# Rigid wafer on a thick pad: what bending does to the rim load

## The result and the premise I want to test

I take a circular wafer of radius $R$ pressed without a retaining ring on an elastic half-space, which stands for a very thick pad. The contact is frictionless, and the back of the wafer carries a uniform pressure $p_m$. Pressure is positive in compression and displacements are positive downwards, into the pad. The pad enters through its plane-strain modulus $E^*=E_{pad}/(1-\nu_{pad}^2)$. I write $\rho=r/R$.

The starting point is the known field of a rigid flat punch of radius $c$ pushed to a depth $d$:

$$p(r)=\frac{E^*d}{\pi\sqrt{c^2-r^2}}\ (r<c),\qquad u(r)=d\ (r<c),\qquad u(r)=\frac{2d}{\pi}\arcsin\frac{c}{r}\ (r>c).$$

Its load is $2E^*cd$. With $c=R$ and the load $\pi R^2p_m$, the depth is $\delta_0=\pi p_mR/(2E^*)$ and

$$p_0(\rho)=\frac{p_m}{2\sqrt{1-\rho^2}} .$$

The centre sees $p_m/2$. The share of the load outside the radius $a=\alpha R$ is

$$f_0(\alpha)=\int_\alpha^1\frac{\rho\,d\rho}{\sqrt{1-\rho^2}}=\sqrt{1-\alpha^2}.$$

The wafer's rigidity enters at one place: the displacement under the wafer is set to a constant, $u=d$. If the wafer bends, the condition becomes $u=\text{constant}+w(r)$, where $w$ is the wafer's own deflection. I keep every other premise and drop this one.

## Pressure under a wafer that is not flat

I superpose flat punches of all radii $xR$, $0<x\le1$. The punch of full radius gets the depth $g(1)$, and the punches between $x$ and $x+dx$ get the depth $-g'(x)\,dx$. Then

$$p(\rho)=\frac{E^*}{\pi R}\left[\frac{g(1)}{\sqrt{1-\rho^2}}-\int_\rho^1\frac{g'(x)\,dx}{\sqrt{x^2-\rho^2}}\right].$$

Adding the displacements, inside and outside each punch, gives

$$u(\rho)=g(\rho)-\frac2\pi\int_0^\rho g'(x)\arcsin\frac x\rho\,dx=\frac2\pi\int_0^\rho\frac{g(x)\,dx}{\sqrt{\rho^2-x^2}} .$$

With $g$ continued as an even function and $x=\rho\cos\varphi$, this is an average over directions:

$$u(\rho)=\frac1\pi\int_0^\pi g(\rho\cos\varphi)\,d\varphi .\qquad(1)$$

Adding the loads and integrating by parts gives a total of $2E^*R\int_0^1g\,dx$. Since the total is fixed at $\pi R^2p_m$, I need $\int_0^1g\,dx=\delta_0$. A punch of radius $xR$ and depth $d$ carries $2E^*Rd\sqrt{x^2-\alpha^2}$ outside $\alpha R$. The same integration by parts, followed by $x^2=\alpha^2+y^2$, therefore gives the rim share

$$f(\alpha)=\frac1{\delta_0}\int_0^{\sqrt{1-\alpha^2}}g\!\left(\sqrt{\alpha^2+y^2}\right)dy .\qquad(2)$$

For a rigid wafer $g=\delta_0$, and (2) returns $f_0$.

Equation (1) has a property that does most of the work below. Each term of the average is a function of one Cartesian coordinate along some direction in the plane, so its Laplacian is its second derivative. Hence, if $g$ generates $u$, then $g''$ generates $\nabla^2u$, and $g''''$ generates $\nabla^4u$.

## How the wafer bends to first order

I treat the wafer as a thin plate with bending stiffness $D$, Poisson ratio $\nu$ and a free edge. To first order it is bent by the back pressure minus the rigid-wafer pressure, $p_m-p_0$. I write $w=(p_mR^4/D)\,W(\rho)$, with the Laplacian taken in $\rho$:

$$\nabla^4W=1-\frac1{2\sqrt{1-\rho^2}} .$$

The average of $1/(1-\rho^2\cos^2\varphi)$ over $\varphi$ is $1/\sqrt{1-\rho^2}$. So the function $\Gamma(x)$ that generates $W$ obeys

$$\Gamma''''(x)=1-\frac1{2(1-x^2)} .$$

It is even. I set $\Gamma(0)=0$, because a rigid shift will be fixed by the load later. Four integrations give

$$\Gamma(x)=\frac{\lambda x^2}2+\frac{x^4}{24}-\frac{H(x)}2,$$

$$H(x)=\frac{(1+x)^3\ln(1+x)+(1-x)^3\ln(1-x)-5x^2}{12},$$

where $\lambda=\nabla^2W(0)$ is still open. The free edge must supply it.

One integration of the plate equation, with $s=\sqrt{1-\rho^2}$, gives

$$\rho\,\frac{d}{d\rho}\nabla^2W=\frac{s(1-s)}2 .$$

The right side vanishes at $s=0$, so the edge is free of shear force. Since $\rho\,d\rho=-s\,ds$,

$$\nabla^2W=\lambda+\frac12\int_s^1\frac{\sigma^2d\sigma}{1+\sigma}.$$

A vanishing radial moment at the edge means $W''+\nu W'=0$ at $\rho=1$, or $\nabla^2W(1)=(1-\nu)W'(1)$. The slope follows from $W'(1)=\int_0^1\nabla^2W\,\rho\,d\rho$. Doing the two integrals, I get

$$\lambda+\frac{\ln2}2-\frac14=(1-\nu)\left(\frac\lambda2+\frac{\ln2}4-\frac7{48}\right),$$

$$\lambda=\frac7{24}-\frac{\ln2}2-\frac1{12(1+\nu)} .$$

## The first correction

The pad must follow the bent wafer, while the total load stays fixed. So I subtract the mean of $\Gamma$ over $0<x<1$:

$$\frac{g(x)}{\delta_0}=1+\varepsilon\,[\Gamma(x)-\bar\Gamma],\qquad \varepsilon=\frac{p_mR^4}{D\delta_0}=\frac{2E^*R^3}{\pi D},\qquad(3)$$

$$\bar\Gamma=\frac\lambda6+\frac{43}{360}-\frac{\ln2}6 .$$

The back pressure has dropped out of $\varepsilon$. The expansion parameter compares the stiffness of the pad with that of the plate.

Three consequences follow.

**Edge singularity.** Near the rim the pressure still grows as $(1-\rho^2)^{-1/2}$, with its coefficient multiplied by $g(1)/\delta_0=1+\varepsilon e$:

$$e=\Gamma(1)-\bar\Gamma=\frac{41}{180}-\frac{\ln2}3-\frac1{36(1+\nu)} .$$

Bending changes the strength of the singularity and leaves its exponent alone.

**Centre.** Setting $\rho=0$ in the pressure formula gives $p(0)=\tfrac12p_m(1+\varepsilon k)$ with

$$k=e-\int_0^1\frac{\Gamma'(x)}x\,dx=\frac{2\ln2}3+\frac{\pi^2}{32}-\frac{67}{90}+\frac1{18(1+\nu)} .$$

**Rim load.** Equation (2) gives

$$f_1(\alpha)=\sqrt{1-\alpha^2}+\varepsilon\,\Phi(\alpha),\qquad \Phi(\alpha)=\int_0^{\sqrt{1-\alpha^2}}\left[\Gamma\!\left(\sqrt{\alpha^2+y^2}\right)-\bar\Gamma\right]dy .$$

I also have to check that the wafer stays in contact, since the formulas assume it. The power series of $H'$ has positive coefficients and begins with $x^3/6$. Therefore $\Gamma'\le\lambda x+x^3/12\le x(\lambda+1/12)$. For the Poisson ratio found below, $\lambda+1/12$ is negative, so $\Gamma$ falls from centre to rim. The integral term in the pressure is then positive. If $1+\varepsilon e$ is positive too, the first-order pressure is positive over the whole disc.

## The germanium sample

I read the sample as a disc of diameter 15 mm with an edge exclusion of 1 mm, so $\alpha$ = 0.8667. I assume a thickness of 0.5 mm, a (111) surface and a pad with $E^*$ = 20 MPa. The numbers for bending are thus those of a model with germanium's elastic constants. The back pressure is 20 kPa.

The compiled elastic constants (M. Råsander 2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa. I chose (111) because thin-plate bending is then the same in every in-plane direction. To see this, I use the cubic compliances

$$s_{12}=\frac13\left[\frac1{C_{11}+2C_{12}}-\frac1{C_{11}-C_{12}}\right],\qquad J=\frac1{C_{11}-C_{12}}-\frac1{2C_{44}} .$$

For perpendicular unit vectors $\mathbf a,\mathbf b$ in the (111) plane, $\sum a_i^4=1/2$ and $\sum a_i^2b_i^2=1/6$, whatever their angle in the plane. With the stresses through the thickness set to zero, as thin-plate theory does,

$$\frac1E=s_{12}+\frac1{2C_{44}}+\frac J2,\qquad -\frac\nu E=s_{12}+\frac J6,\qquad D=\frac{Et^3}{12(1-\nu^2)} .$$

This gives $E$ = 138 GPa, $\nu$ = 0.250 and $D$ = 1.53 N m. The expansion parameter is $\varepsilon$ = 3.51. It is larger than one, but it multiplies small coefficients: $e$ = −0.0255, $k$ = 0.0705 and $\Phi$ = −0.0104. The size of the correction has to be judged from the products.

It helps to look at the lengths first. The rigid wafer sinks 1.18 × 10⁴ nm into the pad. The difference between the wafer's deflection at the centre and at the rim is

$$w(0)-w(R)=\frac{p_mR^4}D\int_0^1\nabla^2W\,\rho\ln\rho\,d\rho ,$$

which is 958 nm, or 8.13 % of that indentation. The centre bends towards the pad, because there the back pressure exceeds the rigid-wafer contact pressure.

For the load, the first correction gives:

| Quantity | Rigid wafer | With first correction |
|---|---|---|
| Load share of the exclusion ring | 0.499 | 0.462 |
| Mean pressure inside the exclusion, $/p_m$ | 0.667 | 0.716 |
| Centre pressure, $/p_m$ | 1/2 | 0.624 |
| Edge coefficient, relative to rigid | 1 | 0.910 |

The ring loses 3.65 % of the total load, which is 7.31 % of what the rigid formula assigns to it. The centre pressure rises by 24.8 %. So the relative change at the centre is larger than that of the ring load.

The third line of thought concerns removal. If Preston's law holds with a uniform relative speed, the local rate is proportional to $p$. In the first correction, the mean rate inside the exclusion then rises by the factor 1.073.

## Is the first correction enough here?

Since $\varepsilon$ is not small, I want the response without the expansion. I get it from the minimum of the energy, which also tests the algebra by another route.

Let the wafer's displacement be $\delta_0v(\rho)$, and let $\delta_0\,g_v(x)$ generate it through (1). The pad's energy is half the integral of $pu$ over the contact. Inserting the superposed punches and integrating by parts turns it into $E^*R\delta_0^2\int_0^1g_v^2\,dx$. Adding the plate's bending energy and the work of the back pressure, and dividing by $E^*R\delta_0^2$, I have to minimise

$$\int_0^1g_v^2dx+\frac2\varepsilon\int_0^1\left[(\nabla^2v)^2-2(1-\nu)\frac{v''v'}\rho\right]\rho\,d\rho-4\int_0^1v\rho\,d\rho .$$

I take $v=\sum_{i=0}^{5}c_i\rho^{2i}$. By (1), $\rho^{2i}$ is generated by $a_ix^{2i}$ with $a_i=4^i(i!)^2/(2i)!$. The minimum solves the linear equations

$$\sum_j\left[\frac{a_ia_j}{2i+2j+1}+\frac2\varepsilon B_{ij}\right]c_j=\frac1{i+1},\qquad B_{ij}=\frac{8i^2j^2}{i+j-1}-4(1-\nu)ij ,$$

with $B_{ij}=0$ when $i$ or $j$ is zero. The equation for $i=0$ states that $\int_0^1g_v\,dx=1$, so the load is conserved.

First I use a nearly rigid plate, $\varepsilon$ = 0.001. The change of the rim share divided by $\varepsilon$ is −0.01037, against $\Phi$ = −0.01038 from the expansion. The two routes agree on the sign and the coefficient.

Then I use the sample's own $\varepsilon$:

| Quantity | First correction | Energy minimum, six powers |
|---|---|---|
| Load share of the exclusion ring | 0.4624 | 0.4677 |
| Centre pressure, $/p_m$ | 0.6239 | 0.6051 |
| Edge coefficient, relative to rigid | 0.9104 | 0.9233 |

With five powers the ring's share is 0.4677. The first correction overshoots in all three lines. The reason lies in the feedback that it leaves out: once load has moved from the rim to the centre, the pad supports the centre more strongly and the wafer bends less. For the ring load, the first correction is 1.17 times the shift found from the energy.

The plot below shows the ring's load share against the wafer thickness, with the disc diameter held at 15 mm, the edge exclusion at 1 mm and $E^*$ at 20 MPa. For thick wafers the first correction and the energy minimum run together towards the rigid value. For thinner wafers they separate, and the first correction falls much more steeply.

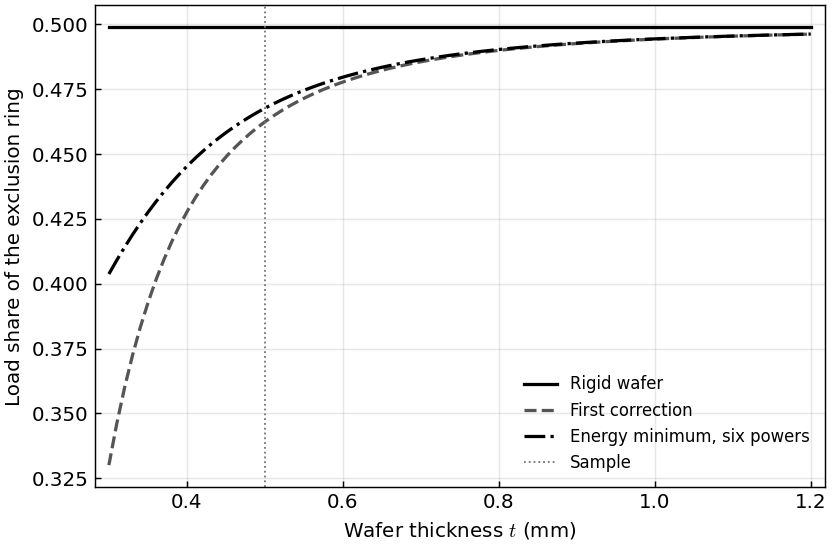

## What I keep from this

For this model the rigid formula puts a share of 0.499 of the load on the exclusion ring, bending takes it to 0.462 in first order, and the energy minimum gives 0.468. The singularity survives with a smaller coefficient.

The scaling is as useful as the numbers. At fixed $\alpha$ and $\nu$ the first correction is proportional to $E^*R^3/D$, hence to $E^*(R/t)^3/E$. Halving the thickness multiplies it by eight. For the same disc and pad, the first-order loss of the ring comes down to 1 % of the total load at a thickness of

$$t_1=t\left(\frac{f_0-f_1}{\eta}\right)^{1/3},$$

where $\eta$ is that target share. This gives 0.770 mm. These statements rest on a half-space pad, frictionless full contact, thin-plate bending, a free wafer edge and a uniform back pressure.